## Appendix: Water from HCl and the parabolic constant at high pressure

### Problem

A model silicon wafer carries a thick oxide and is oxidised at 900 °C in oxygen to which HCl is added. The feed has an HCl mole fraction $h$ and is otherwise O₂. The total pressure $P$ is the same with and without HCl. In the gas, the Deacon reaction

$$4\,\mathrm{HCl}+\mathrm{O_2}\rightleftharpoons 2\,\mathrm{H_2O}+2\,\mathrm{Cl_2}$$

reaches equilibrium before the gas meets the wafer. The conversion $a$ is the fraction of the fed HCl that has reacted.

The parabolic constant $B$ is defined by $x^2-x_0^2=Bt$, where $x$ is the oxide thickness and $x_0$ its value at $t=0$. The steam ratio $w$ is the parabolic constant in pure steam divided by that in pure O₂, both at the same temperature and pressure.

| Quantity | Value | Status |
|---|---:|---|
| HCl fraction of the feed, $h$ | 2 percent | given |
| Total pressure, $P$ | 5 atm | given |
| Parabolic constant in pure O₂ at $P$, $B_{\mathrm{dry}}$ | 7.0 nm²/s | exercise reading |
| Parabolic constant with HCl at $P$, $B_{\mathrm{obs}}$ | 9.0 nm²/s | exercise reading |
| Steam ratio, $w$ | 40 | assumed |
| Standard Gibbs energy of the reaction as written, $\Delta G^\circ$ | 38 kJ/mol | assumed |

The standard pressure is $P^\circ=1$ atm, and the gases are ideal.

1. Find $B/B_{\mathrm{dry}}$ to first order in $h$ for independent oxidant fluxes.
2. Find the equilibrium conversion and the value of $B$ that the model predicts.
3. Find the part of $B_{\mathrm{obs}}$ that the model leaves unexplained, and the steam ratio that would explain it.

### Solution

**Growth by two oxidants.** Growth is limited by quasi-steady diffusion of O₂ and H₂O through the oxide. Their concentrations vanish at the silicon interface and obey Henry's law at the outer surface. With diffusivities $D_i$, Henry constants $H_i$ and partial pressures $p_i$, the fluxes are

$$F_i=\frac{D_iH_ip_i}{x},\qquad i=\mathrm{O},\mathrm{W},$$

where O stands for O₂ and W for H₂O. Independence means that $D_i$ and $H_i$ do not depend on the gas composition. Chlorine species therefore act in this model through the gas composition alone. Hydrogen released at the interface leaves without forming new water.

One SiO₂ unit takes one O₂ molecule or two H₂O molecules. If the oxide contains $N$ SiO₂ units per volume,

$$\frac{dx}{dt}=\frac{F_{\mathrm O}+F_{\mathrm W}/2}{N}
=\frac{D_{\mathrm O}H_{\mathrm O}p_{\mathrm O}+D_{\mathrm W}H_{\mathrm W}p_{\mathrm W}/2}{Nx}.$$

Integration gives $x^2-x_0^2=Bt$ with

$$B=\frac{2}{N}\left(D_{\mathrm O}H_{\mathrm O}p_{\mathrm O}+\frac{D_{\mathrm W}H_{\mathrm W}p_{\mathrm W}}{2}\right).$$

Setting $p_{\mathrm O}=P$, $p_{\mathrm W}=0$ gives $B_{\mathrm{dry}}$, and the reverse choice gives the steam constant. Their ratio is $w=D_{\mathrm W}H_{\mathrm W}/(2D_{\mathrm O}H_{\mathrm O})$. With the mole fractions $y_i=p_i/P$,

$$\frac{B}{B_{\mathrm{dry}}}=y_{\mathrm O}+w\,y_{\mathrm W}.$$

The factor for two water molecules per SiO₂ is already contained in $w$.

**Gas composition.** One mole of feed becomes

| Species | Amount in mol |
|---|---|
| HCl | $h(1-a)$ |
| O₂ | $1-h-ah/4$ |
| H₂O | $ah/2$ |
| Cl₂ | $ah/2$ |
| Total | $1-ah/4$ |

Division by the total gives the mole fractions at fixed pressure:

$$y_{\mathrm O}=1-\frac{h}{1-ah/4},\qquad y_{\mathrm W}=\frac{ah/2}{1-ah/4}.$$

Hence

$$\frac{B}{B_{\mathrm{dry}}}=1+\frac{h(aw/2-1)}{1-ah/4}.$$

To first order in $h$ this becomes

$$\boxed{\frac{B}{B_{\mathrm{dry}}}=1+h\left(\frac{aw}{2}-1\right)}$$

The term $-h$ is the dilution of oxygen. The oxygen consumed by the reaction does not appear at this order, because the total amount of gas falls by the same $ah/4$. Water outweighs dilution when $a>2/w$, which here means a conversion above 0.050.

**Conversion.** The equilibrium constant is

$$K=\exp\left(-\frac{\Delta G^\circ}{RT}\right)
=\frac{y_{\mathrm W}^2\,y_{\mathrm{Cl_2}}^2}{y_{\mathrm{HCl}}^4\,y_{\mathrm O}}\,\frac{P^\circ}{P}.$$

As $h\to0$, the factors $h^4$ cancel and $y_{\mathrm O}\to1$, so

$$K\frac{P}{P^\circ}=\frac{(a/2)^4}{(1-a)^4},\qquad
\frac{a}{1-a}=2\left(\frac{KP}{P^\circ}\right)^{1/4}.$$

A correction to $a$ of order $h$ changes $B/B_{\mathrm{dry}}$ at order $h^2$, so this limit suffices for the boxed result.

At $T$ = (900 + 273.15) K = 1173.15 K, the assumed Gibbs energy gives $K$ = 0.0203. At 5 atm the conversion is $a$ = 0.530.

**Predicted growth.** To first order, the partial pressures are

- oxygen: $p_{\mathrm O}=(1-h)P$ = 4.90 atm;
- water: $p_{\mathrm W}=ahP/2$ = 0.0265 atm.

Their contributions to the parabolic constant are

- oxygen: $(1-h)B_{\mathrm{dry}}$ = 6.86 nm²/s;
- water: $(ahw/2)B_{\mathrm{dry}}$ = 1.48 nm²/s.

The sum is $B$ = 8.34 nm²/s, and the ratio is $B/B_{\mathrm{dry}}$ = 1.192.

The neglected orders can be checked by solving the equilibrium condition with the full mole fractions. This gives $a$ = 0.5291 and, from the ratio before linearisation, $B/B_{\mathrm{dry}}$ = 1.192. The smaller oxygen fraction lowers $a$, while the denominator $1-ah/4$ raises the increment, so the two corrections have opposite signs.

Pressure enters the ratio through $a$. At 1 atm and the same temperature, the same feed would have $a$ = 0.430 and $B/B_{\mathrm{dry}}$ = 1.152. The higher pressure thus increases the relative effect of HCl as well as $B_{\mathrm{dry}}$ itself.

**Unexplained growth.** The difference between reading and model is

$$\Delta B=B_{\mathrm{obs}}-B_{\mathrm{dry}}\left[1+h\left(\frac{aw}{2}-1\right)\right],$$

which equals 0.655 nm²/s, or 9.36 percent of $B_{\mathrm{dry}}$.

Setting $\Delta B=0$ at the same conversion and solving for the steam ratio gives

$$w'=\frac{2}{a}\left[1+\frac{1}{h}\left(\frac{B_{\mathrm{obs}}}{B_{\mathrm{dry}}}-1\right)\right],$$

or $w'$ = 57.6, compared with the assumed 40. The two growth readings alone therefore cannot separate a further chlorine effect from a larger steam ratio. With $w$ and $a$ established independently, $\Delta B$ is the departure from the independent-flux model, to which a change of oxide transport by chlorine would contribute.

The plot below shows the first-order ratio $B/B_{\mathrm{dry}}$ against total pressure at 900 °C and $h$ = 2 percent, for the assumed steam ratio and two larger ones, each held constant along its curve. The ratio rises with pressure on every curve, and the reading at 5 atm lies above the curve for the assumed $w$, between those for the two larger values.

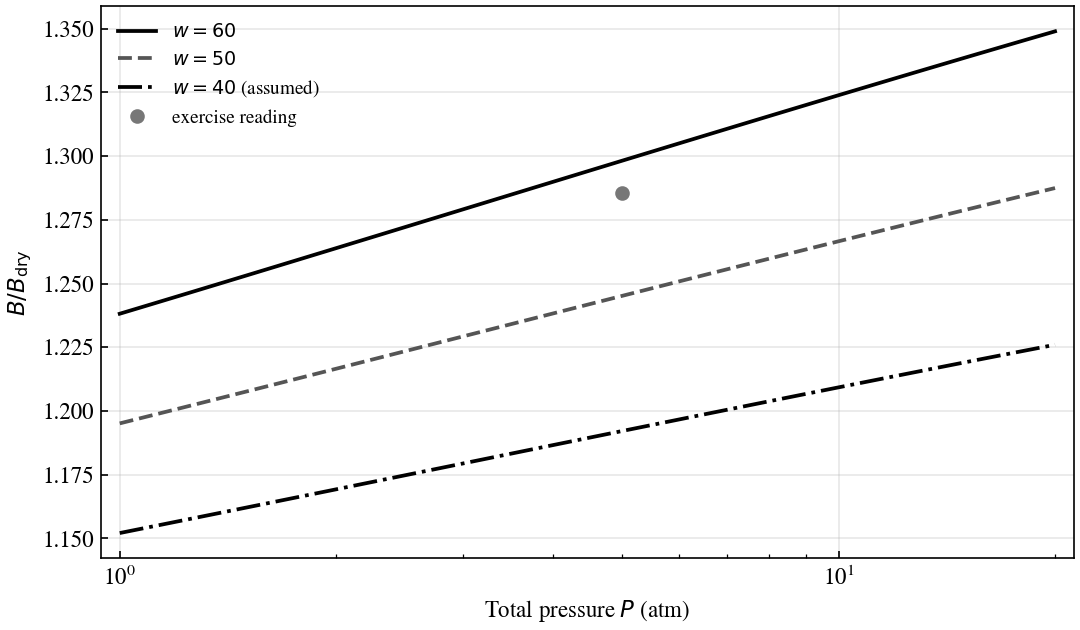

### Answer

1. $B/B_{\mathrm{dry}}=1+h(aw/2-1)$ to first order in $h$, at fixed total pressure.
2. $a$ = 0.530 and $B$ = 8.34 nm²/s.
3. $\Delta B$ = 0.655 nm²/s, which a steam ratio of 57.6 would remove.